**Lecturer:** An AlGaN lamella, cut from a transistor barrier, is 100 nm thick. We compare its Al K and Ga K X-ray lines at a take-off angle of 20°, measured from the film surface. The composition stays fixed. How does the absorption correction to the Al/Ga ratio respond to each of these changes?

1. The thickness rises to 200 nm.
2. The take-off angle rises to 40° instead.
3. Ga L replaces Ga K, at the original thickness and angle.
4. With Ga L kept, the thickness rises to 200 nm.

Predict the sign and rough size first, then calculate.

**Student:** I need to know what I'm allowed to assume.

**Lecturer:** The film is parallel-sided and homogeneous along the whole escape path. The beam enters at normal incidence and generates X-rays uniformly in depth. Emission is isotropic, there is no secondary fluorescence, and the detector is small enough for one take-off angle $\alpha$ to describe it.

For the model film, take an assumed density $\rho$ of 5.5 g/cm³. The assumed mass absorption coefficients $\mu/\rho$ of the film are 3000 cm²/g for Al K, 40 cm²/g for Ga K and 2000 cm²/g for Ga L. The numerical answers belong to this model.

**Student:** Then absorption removes Al photons, so the correction factor must be below one.

**Lecturer:** The measured ratio is too low, so the factor that restores it must be above one. Let A be Al and B be Ga, and let $X=(\mu/\rho)/\sin\alpha$ for each line. A photon made at depth $z$ below the exit face travels $z/\sin\alpha$ through the film and survives with probability $e^{-X\rho z}$. Averaged over depth, the surviving fraction is

$$\frac1t\int_0^t e^{-X\rho z}\,dz=\frac{1-e^{-X\rho t}}{X\rho t}.$$

Let $C$ be mass fractions, $I$ the measured intensities, and $k_{AB}$ the sensitivity factor for absorption-free intensities. Dividing each intensity by its surviving fraction gives

$$\frac{C_A}{C_B}=k_{AB}\frac{I_A}{I_B}\,F,\qquad F=\frac{a}{b}\,\frac{1-e^{-b}}{1-e^{-a}},$$

with $a=X_A\rho t$ and $b=X_B\rho t$. The relative correction is $F-1$. At fixed composition and with the same pair of lines, the measured ratio varies as $1/F$.

**Student:** That formula doesn't show me a sign at a glance.

**Lecturer:** Expand it for small $a$ and $b$:

$$F-1=\frac{a-b}{2}+\frac{(a-b)(a-2b)}{12}+\cdots$$

The first term is half the difference in absorption, because the mean generation depth is $t/2$. For the sign at any thickness, differentiate:

$$\frac{d\ln F}{d\ln t}=\frac{b}{e^b-1}-\frac{a}{e^a-1}.$$

The function $x/(e^x-1)$ falls as $x$ grows, since its reciprocal is $\int_0^1e^{xu}\,du$, which grows. So if $a>b$, $F$ rises with thickness. It starts from 1 at zero thickness, so it is above 1 throughout.

**Student:** Fine. What is the starting point?

**Lecturer:** For Al K against Ga K, $a$ is 0.482 and $b$ is 0.00643. The first-order correction is 23.8 %, and the full formula gives 25.6 %.

### Change 1: a thicker film

**Student:** Twice the thickness, twice the path, twice the correction. Done.

**Lecturer:** The sign is right: the correction grows. Your size is the first-order answer. Now look at the second-order term. It scales as $t^2$, and it is positive here because $a>2b$. Which way does that push your estimate?

**Student:** Upwards. The correction should slightly more than double.

**Lecturer:** Calculate it. Both $a$ and $b$ double, and the correction becomes 54.9 %. Twice the starting correction would be 51.3 %. At the same composition, the measured Al/Ga intensity ratio falls by 18.9 %.

### Change 2: a higher take-off angle

**Student:** I object to this one. Moving the detector changes how many photons it collects, so you can't blame absorption alone.

**Lecturer:** Emission is isotropic, so a change in collected solid angle multiplies both intensities by the same number. It cancels in the ratio. With the detector's relative efficiency for the two lines unchanged, $k_{AB}$ stays fixed too. What remains?

**Student:** The escape path. It gets shorter, so Al recovers more than Ga, and the correction shrinks. By half, since the angle doubles?

**Lecturer:** The path depends on $1/\sin\alpha$, not on $1/\alpha$. Both $a$ and $b$ are multiplied by $\sin(20^\circ)/\sin(40^\circ)$, which is 0.532. To first order, the correction shrinks by that factor, to 12.7 %. The full formula gives 13.2 %, and the measured ratio rises by 11.0 %.

There is an equivalent way to see it. Thickness and angle enter $F$ through $t/\sin\alpha$, so this change has the same effect as thinning the film to 53.2 nm at the original angle.

### Change 3: Ga L instead of Ga K

**Student:** Now the Ga line is absorbed much more strongly as well. More absorption has to mean a larger correction.

**Lecturer:** For the Ga intensity by itself, yes. For the ratio, ask what the leading term contains.

**Student:** The difference $a-b$. So losing Ga photons partly compensates for losing Al photons, and the correction falls.

**Lecturer:** By how much, before you touch the exponentials?

**Student:** The thickness, density and angle are unchanged, so I compare differences in $\mu/\rho$. The new difference is 0.338 of the old one. The correction should shrink to about that fraction.

**Lecturer:** The new $b$ is 0.322. First order gives 8.0 %, and the full formula gives 7.8 %. The sign of the correction survives because $a$ is still larger than $b$. The sensitivity factor must now be the one for Al K and Ga L, so this comparison concerns $F$, not the raw intensity ratios of two different line pairs.

### Change 4: a thicker film, with Ga L kept

**Student:** I know this one. The correction slightly more than doubles, as before.

**Lecturer:** Check the condition you used before.

**Student:** It was $a>2b$. Now $b$ is more than half of $a$, so $a-2b$ is negative. The second-order term pulls the correction down, and it should slightly less than double.

**Lecturer:** It becomes 15.0 %, whereas twice the previous Ga L value would be 15.6 %. The measured Al K/Ga L ratio falls by 6.2 %.

Changes 1 and 4, the two increases in thickness, are steps along the curves of $F-1$ against $t$, drawn for a take-off angle of 20°, a density of 5.5 g/cm³ and the same mass absorption coefficients as before. With Ga K the full formula bends above its first-order line, and with Ga L it bends below.

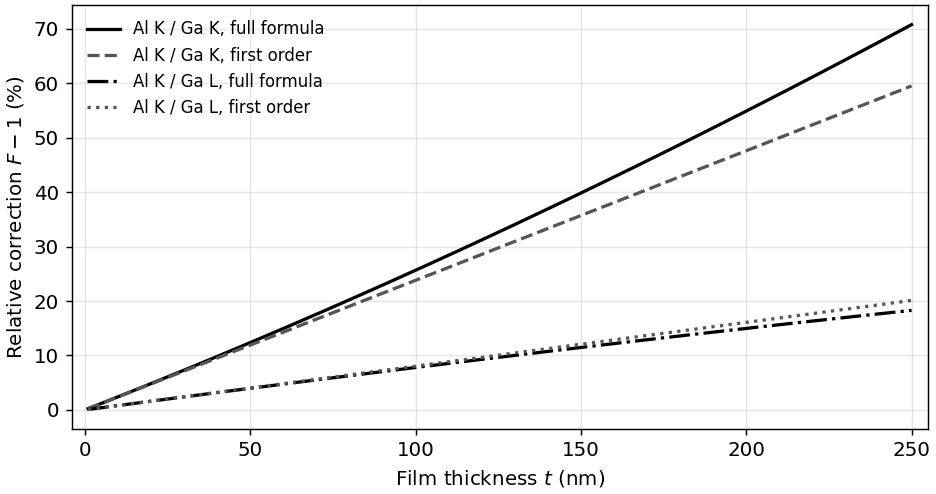

**Student:** So the same doubling of thickness overshoots in one case and undershoots in the other.

**Lecturer:** Yes, and the sign of $a-2b$ predicted both. Here are the corrections together:

| Lines | Thickness (nm) | Angle | First order (%) | Full formula (%) |
|---|---:|---:|---:|---:|
| Al K / Ga K | 100 | 20° | 23.8 | 25.6 |
| Al K / Ga K | 200 | 20° | 47.6 | 54.9 |
| Al K / Ga K | 100 | 40° | 12.7 | 13.2 |
| Al K / Ga L | 100 | 20° | 8.0 | 7.8 |
| Al K / Ga L | 200 | 20° | 16.1 | 15.0 |